\section*{Asymptotic form of a one-particle bound state}

\paragraph{The equation behind the claim.}
A particle of mass $m$ and energy $E$ moves in $d$ dimensions in a real central potential $V(r)$, continuous for $r>0$. Write $\psi=r^{-(d-1)/2}u(r)\,Y$, where $Y$ is a normalised spherical harmonic on which the angular Laplacian has the eigenvalue $-l(l+d-2)$. The power of $r$ removes the first derivative from the Schr\"odinger equation and leaves
\begin{equation}\label{eq:radial}
u''=Qu,\qquad Q=\frac{2(V-E)\,m}{\hbar^2}+\frac{\Lambda}{r^2},\qquad \Lambda=l(l+d-2)+\frac{(d-1)(d-3)}{4}.
\end{equation}
For $d=1$, $r$ is the coordinate $x>0$, with $\Lambda=0$ and $Y=1$. A bound state is a real, square-integrable solution $u$ that is not identically zero. By the uniqueness theorem for linear differential equations it cannot vanish on an interval. The sign $\sim$ means that the ratio of the two sides, with any factor $Y$ removed, tends to 1 as $r\to\infty$. The letter $C$ denotes a nonzero constant, which absorbs constant factors from line to line.

\paragraph{Class I: Coulomb and short-range tails.}
In atomic units ($\hbar=m=e^2/4\pi\varepsilon_0=1$), let $E<0$ and $V=-Z/r+W(r)$. Here $Z$ is real and $W=O(r^{-1-\epsilon})$ for some $0<\epsilon\le1$. Then
\begin{equation}\label{eq:QI}
Q=\kappa^2-\frac{2Z}{r}+O(r^{-1-\epsilon}),\qquad \kappa=\sqrt{2|E|},
\end{equation}
and the claim is
\begin{equation}\label{eq:claimI}
u\sim C\,r^{\nu}e^{-\kappa r},\qquad \psi\sim C\,r^{\nu-(d-1)/2}e^{-\kappa r}\,Y,\qquad \nu=\frac{Z}{\kappa}.
\end{equation}
For $d=3$ this is $C\,r^{\nu-1}e^{-\kappa r}Y_{lm_l}$. A short-range well is the case $Z=0$, with the radial factor $e^{-\kappa r}/r^{(d-1)/2}$. The centrifugal term belongs to the remainder in \eqref{eq:QI}, so at given $E$ neither exponent depends on $l$.

\paragraph{Class II: confining tails.}
Keep $\hbar$ and $m$, take $d=1$, and let $V=gx^s$ at large $x$, with $g>0$ and $s>0$. Define $\gamma=\sqrt{2{m}g}/\hbar$, $p=(s+2)/2$ and $b=\gamma/p$. The claim now concerns the logarithm:
\begin{equation}\label{eq:claimII}
\ln|u|\sim-bx^p=-\frac{2}{s+2}\,\frac{\sqrt{2{m}g}}{\hbar}\,x^{(s+2)/2}.
\end{equation}

\section*{Route A: construct the decaying solution}

\paragraph{A coordinate in which the decay rate is 1.}
For large $r$ choose a positive, twice continuously differentiable function $k(r)$ such that $\xi=\int^r k\,dr'$ tends to infinity. Put $u=A\,w(\xi)$ with $A=k^{-1/2}$, and let dots denote derivatives with respect to $\xi$. Since $A'/A=-k'/(2k)$, we have $u''=A''w+Ak^2\ddot w$, and \eqref{eq:radial} becomes
\begin{equation}\label{eq:liouville}
\ddot w=(1+\varphi)\,w,\qquad \varphi=\frac{Q-k^2-A''/A}{k^2},\qquad \frac{A''}{A}=\frac{3k'^2}{4k^2}-\frac{k''}{2k}.
\end{equation}
The condition to be checked for each choice of $k$ is
\begin{equation}\label{eq:Phi}
\Phi=\frac{1}{2}\int_\xi^\infty|\varphi|\,dt=\frac{1}{2}\int_r^\infty\left|Q-k^2-\frac{A''}{A}\right|\frac{dr'}{k}<\infty.
\end{equation}

\paragraph{Why $\varphi$ does not change the leading form.}
Setting $w=e^{-\xi}h$ gives $\ddot h-2\dot h=\varphi h$. Two differentiations show that this equation is satisfied by a bounded solution of
\begin{equation}\label{eq:volterra}
h(\xi)=1+\frac{1}{2}\int_\xi^\infty\left[1-e^{-2(t-\xi)}\right]\varphi(t)\,h(t)\,dt.
\end{equation}
Iterate, starting from the term 1. The bracket lies between 0 and 1, and $\dot\Phi=-|\varphi|/2$. By induction the $n$th term of the series is therefore at most $\Phi^n/n!$ in magnitude. The series converges uniformly, solves \eqref{eq:volterra}, and obeys
\begin{equation}\label{eq:bound}
|h-1|\le e^{\Phi}-1\longrightarrow0\qquad(r\to\infty).
\end{equation}

\paragraph{Why the bound state is this solution.}
Call the solution just built $w_1$. Reduction of order gives a second one, $w_2=w_1\int^\xi w_1^{-2}\,dt\sim e^{\xi}/2$. For each $k$ used below, $\xi$ grows at least linearly in $r$ and $k$ at most as a power. Hence $Aw_2$ grows without bound, and square integrability forces its coefficient to vanish:
\begin{equation}\label{eq:routeA}
u=C\,k^{-1/2}e^{-\xi}h,\qquad h\to1.
\end{equation}
The constant is nonzero because $u$ cannot vanish on an interval.

\paragraph{Where the power $r^\nu$ comes from.}
In class I take $k=\kappa-\nu/r$, with $\nu$ still free. Then $A''/A=O(r^{-3})$ and
\begin{equation}
Q-k^2=\frac{2(\kappa\nu-Z)}{r}+O(r^{-1-\epsilon}).
\end{equation}
The integral \eqref{eq:Phi} converges for $\nu=Z/\kappa$ and diverges for every other value. With that choice, $\xi=\kappa r-\nu\ln r+\text{const}$ and $k\to\kappa$, so \eqref{eq:routeA} is \eqref{eq:claimI}. The power is the exponential of the logarithm that the Coulomb term adds to $\xi$.

\paragraph{Why the confining claim is logarithmic.}
In class II take $k=\sqrt Q$. Then $A''/A=O(x^{-2})$, the integrand in \eqref{eq:Phi} is $O(x^{-2-s/2})$, and the condition holds. Expansion gives
\begin{equation}\label{eq:kII}
k=\gamma\sqrt{x^s-E/g}=\gamma x^{s/2}-\frac{\gamma E}{2g}\,x^{-s/2}+O(x^{-3s/2}).
\end{equation}
Thus $\xi\sim bx^p$ while $\ln k=O(\ln x)$, and \eqref{eq:routeA} gives \eqref{eq:claimII}.

The second term of \eqref{eq:kII} decides whether the prefactor of $e^{-bx^p}$ is a power of $x$. For $s>2$ it is integrable at infinity, and $u\sim Cx^{-s/4}e^{-bx^p}$. For $s=2$ it integrates to a logarithm; with $g=m\omega^2/2$,
\begin{equation}
u\sim C\,x^{E/\hbar\omega-1/2}\,e^{-m\omega x^2/2\hbar}.
\end{equation}
For $s<2$ and $E\ne0$ it adds $\gamma E\,x^{1-s/2}/[g(2-s)]$ to $\ln|u|$, so that $u\,e^{bx^p}$ is not asymptotic to any power of $x$.

\section*{Route B: trap the solution between two barriers}

\paragraph{The tail has no nodes.}
Start again from \eqref{eq:radial}. In both classes $Q>0$ beyond some radius $R$, and there $(u^2)''=2u'^2+2Qu^2\ge0$. A nonnegative, convex, integrable function on a half-line is nonincreasing and tends to zero. A zero of $u$ beyond $R$ would therefore make $u$ vanish at all larger $r$, which is excluded. Choose the sign so that $u>0$ there. Then $u''>0$, so $u$ is convex and decreases to zero, and $u'\to0$ as well.

\paragraph{A differential inequality orders the decay.}
Let $f>0$ be a smooth function with $f\to0$ and $f'\to0$. The Wronskian $D=u'f-uf'$ tends to zero and satisfies
\begin{equation}\label{eq:wronskian}
D'=uf\left(Q-\frac{f''}{f}\right),\qquad \left(\frac uf\right)'=\frac{D}{f^2}.
\end{equation}
If $f''/f\ge Q$ at all large $r$, then $D$ falls to zero from above, and $u/f$ is nondecreasing. If $f''/f\le Q$, then $D$ rises to zero from below, and $u/f$ is nonincreasing.

\paragraph{Barriers that merge.}
In class I choose $0<\eta<\epsilon$ and set $f_\pm=r^\nu\exp(-\kappa r\pm r^{-\eta})$. The identity $f''/f=(\ln f)''+[(\ln f)']^2$ gives
\begin{equation}
\frac{f_\pm''}{f_\pm}=\kappa^2-\frac{2\kappa\nu}{r}\pm\frac{2\kappa\eta}{r^{1+\eta}}+O(r^{-2}).
\end{equation}
With $\kappa\nu=Z$, the first two terms equal those of \eqref{eq:QI}. The third exceeds both remainders at large $r$, because $\eta<\epsilon\le1$. Hence $u/f_+$ is nondecreasing and $u/f_-$ is nonincreasing. Since $f_+>f_-$, for a sufficiently large $r_0$ and all $r\ge r_0$,
\begin{equation}
0<\frac{u(r_0)}{f_+(r_0)}\le\frac{u(r)}{f_+(r)}<\frac{u(r)}{f_-(r)}\le\frac{u(r_0)}{f_-(r_0)}.
\end{equation}
Both ratios are monotonic and bounded, so both have finite positive limits. As $f_\pm\sim r^\nu e^{-\kappa r}$, the limits are one number $C$. This proves \eqref{eq:claimI}.

\paragraph{Barriers that fix the exponent.}
In class II take $f_\pm=\exp[-(1\pm\delta)bx^p]$ with $0<\delta<1$. Using $bp=\gamma$ and $2p-2=s$,
\begin{equation}
\frac{f_\pm''}{f_\pm}=(1\pm\delta)^2\gamma^2x^s-(1\pm\delta)\,\frac{\gamma s}{2}\,x^{s/2-1}.
\end{equation}
Since $Q\sim\gamma^2x^s$, we have $f_+''/f_+>Q>f_-''/f_-$ at large $x$. By \eqref{eq:wronskian}, $c_+f_+\le u\le c_-f_-$ there, with positive constants $c_\pm$. Taking logarithms,
\begin{equation}
-(1+\delta)\,b\le\liminf_{x\to\infty}\frac{\ln u}{x^p}\le\limsup_{x\to\infty}\frac{\ln u}{x^p}\le-(1-\delta)\,b.
\end{equation}
Letting $\delta\to0$ proves \eqref{eq:claimII}.

\section*{What each route assumes}

\paragraph{Shared premises.}
Both routes use a local central potential, a constant mass, a single angular component, square integrability and, in class I, $E<0$. Both take $E$ as given and work at large $r$. They leave $E$ and $|C|$ to be fixed by the interior solution and the normalisation.

\paragraph{Route A assumes an integrable remainder.}
It needs a smooth $k$ that satisfies \eqref{eq:Phi}. In class I the condition $\int^\infty|W|\,dr<\infty$ suffices, with no pointwise bound. The route returns the error bound \eqref{eq:bound} and the prefactors of class II.

The condition $rV\to0$ is too weak to define a short-range well. For $V=-1/(r\ln r)$ at large $r$, the choice $k=\kappa-1/(\kappa r\ln r)$ satisfies \eqref{eq:Phi} and gives $u\sim C(\ln r)^{1/\kappa}e^{-\kappa r}$, with an unbounded extra factor.

\paragraph{Route B assumes pointwise inequalities.}
It needs $Q>0$ and a fixed sign of $f_\pm''/f_\pm-Q$ at large $r$. In class I these follow from the bound $W=O(r^{-1-\epsilon})$. In class II the argument takes no derivative of $V$, so it proves \eqref{eq:claimII} for any continuous potential with $V/x^s\to g$.

That weaker premise does not fix the prefactor. With $\hbar=m=1$, the potential $V=(x^6-3x^2)/2$ has the bound state $e^{-x^4/4}$ at $E=0$. This state obeys \eqref{eq:claimII} with $s=6$ and $g=1/2$, but lacks the factor $x^{-3/2}$ found for the pure power.

\section*{The tail of a deep level in silicon}

\paragraph{The Lucovsky model is all tail.}
In SI units, let $\psi$ be the envelope of an electron bound below one isotropic parabolic band, with an assumed effective mass $m^*=0.3\,m_e$. The compiled band gap of Si at 300~K is 1.12~eV (Wing 2021). The depth $E_I=|E|$ is assumed to be a fraction 0.5 of this gap, or 0.560~eV. The numbers below are those of this model.

The Lucovsky model takes a well of zero range: $d=3$, $l=0$ and $V=0$ for $r>0$, with the well represented by the boundary condition $u'/u=-\kappa$ at the origin. Here $\kappa=\sqrt{2E_I\,m^*}/\hbar$. The choice $k=\kappa$ gives $\varphi=0$ and $h=1$, so the short-range form holds for all $r>0$ and can be normalised:
\begin{equation}
\psi=\sqrt{\frac{\kappa}{2\pi}}\,\frac{e^{-\kappa r}}{r},\qquad P(r)=\int_r^\infty4\pi r'^2|\psi|^2\,dr'=e^{-2\kappa r}.
\end{equation}
The decay length is $1/\kappa=0.476$~nm. The probability of finding the electron beyond $r_1=2$~nm is 0.0225\,\%.

\paragraph{A charged core changes the power.}
Keep the same depth and add the potential $-e^2/(4\pi\varepsilon_0\varepsilon_r r)$, with the compiled static dielectric constant $\varepsilon_r=11.7$ (Ioffe Institute, 300~K). Then
\begin{equation}
Q=\kappa^2-\frac{2}{ar},\qquad a=\frac{4\pi\varepsilon_0\varepsilon_r\hbar^2}{m^*e^2},\qquad \nu=\frac{1}{\kappa a},
\end{equation}
which gives $a=2.06$~nm and $\nu=0.231$. The ratio of this envelope to the Lucovsky envelope grows as $r^\nu$, so no constant factor brings the two tails into agreement.

The power that the charge adds stands out once the common exponential is divided out: the figure shows $u\,e^{\kappa r}$ for $1/\kappa=0.476$~nm and $\nu=0.231$, with constants chosen so that it equals 1 in the Lucovsky model and approaches $(\kappa r)^\nu$ for the charged core. The exact decaying solution for the charged core, a Whittaker function, keeps rising while the Lucovsky value stays constant. It lies above the leading form \eqref{eq:claimI} and below \eqref{eq:routeA} with $h=1$, and the three curves draw together beyond a few decay lengths.

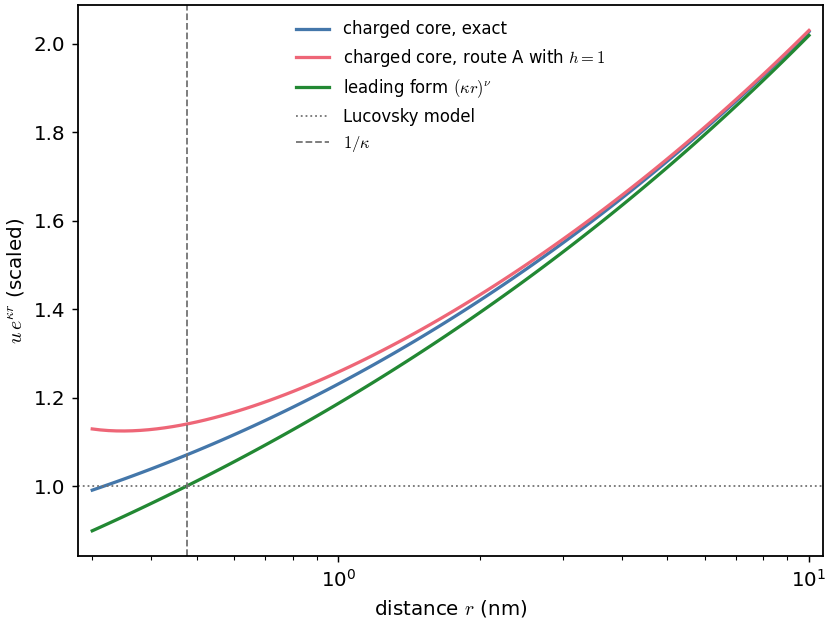

\paragraph{The difference at finite distance.}
Put $\rho=\kappa r$ and $q=k/\kappa=1-\nu/\rho$. For $\rho>\nu$, equations \eqref{eq:liouville} and \eqref{eq:Phi} give
\begin{equation}
\Phi(r)=\frac{1}{2}\int_{\kappa r}^\infty\left(\frac{\nu^2}{\rho^2q}+\frac{\nu}{\rho^3q^2}+\frac{3\nu^2}{4\rho^4q^3}\right)d\rho.
\end{equation}
By \eqref{eq:bound}, $|h-1|$ is at most 1.0\,\% at $r_1$ and 0.25\,\% at $r_2=6$~nm. According to \eqref{eq:routeA}, the charge multiplies the density ratio $|\psi(r_2)/\psi(r_1)|^2$ by
\begin{equation}
G=\frac{q(r_1)}{q(r_2)}\left(\frac{r_2}{r_1}\right)^{2\nu}\left[\frac{h(r_2)}{h(r_1)}\right]^2.
\end{equation}
Setting $h=1$ gives $G=1.60$, and the two bounds on $h$ confine the model's value to the interval from 1.56 to 1.64.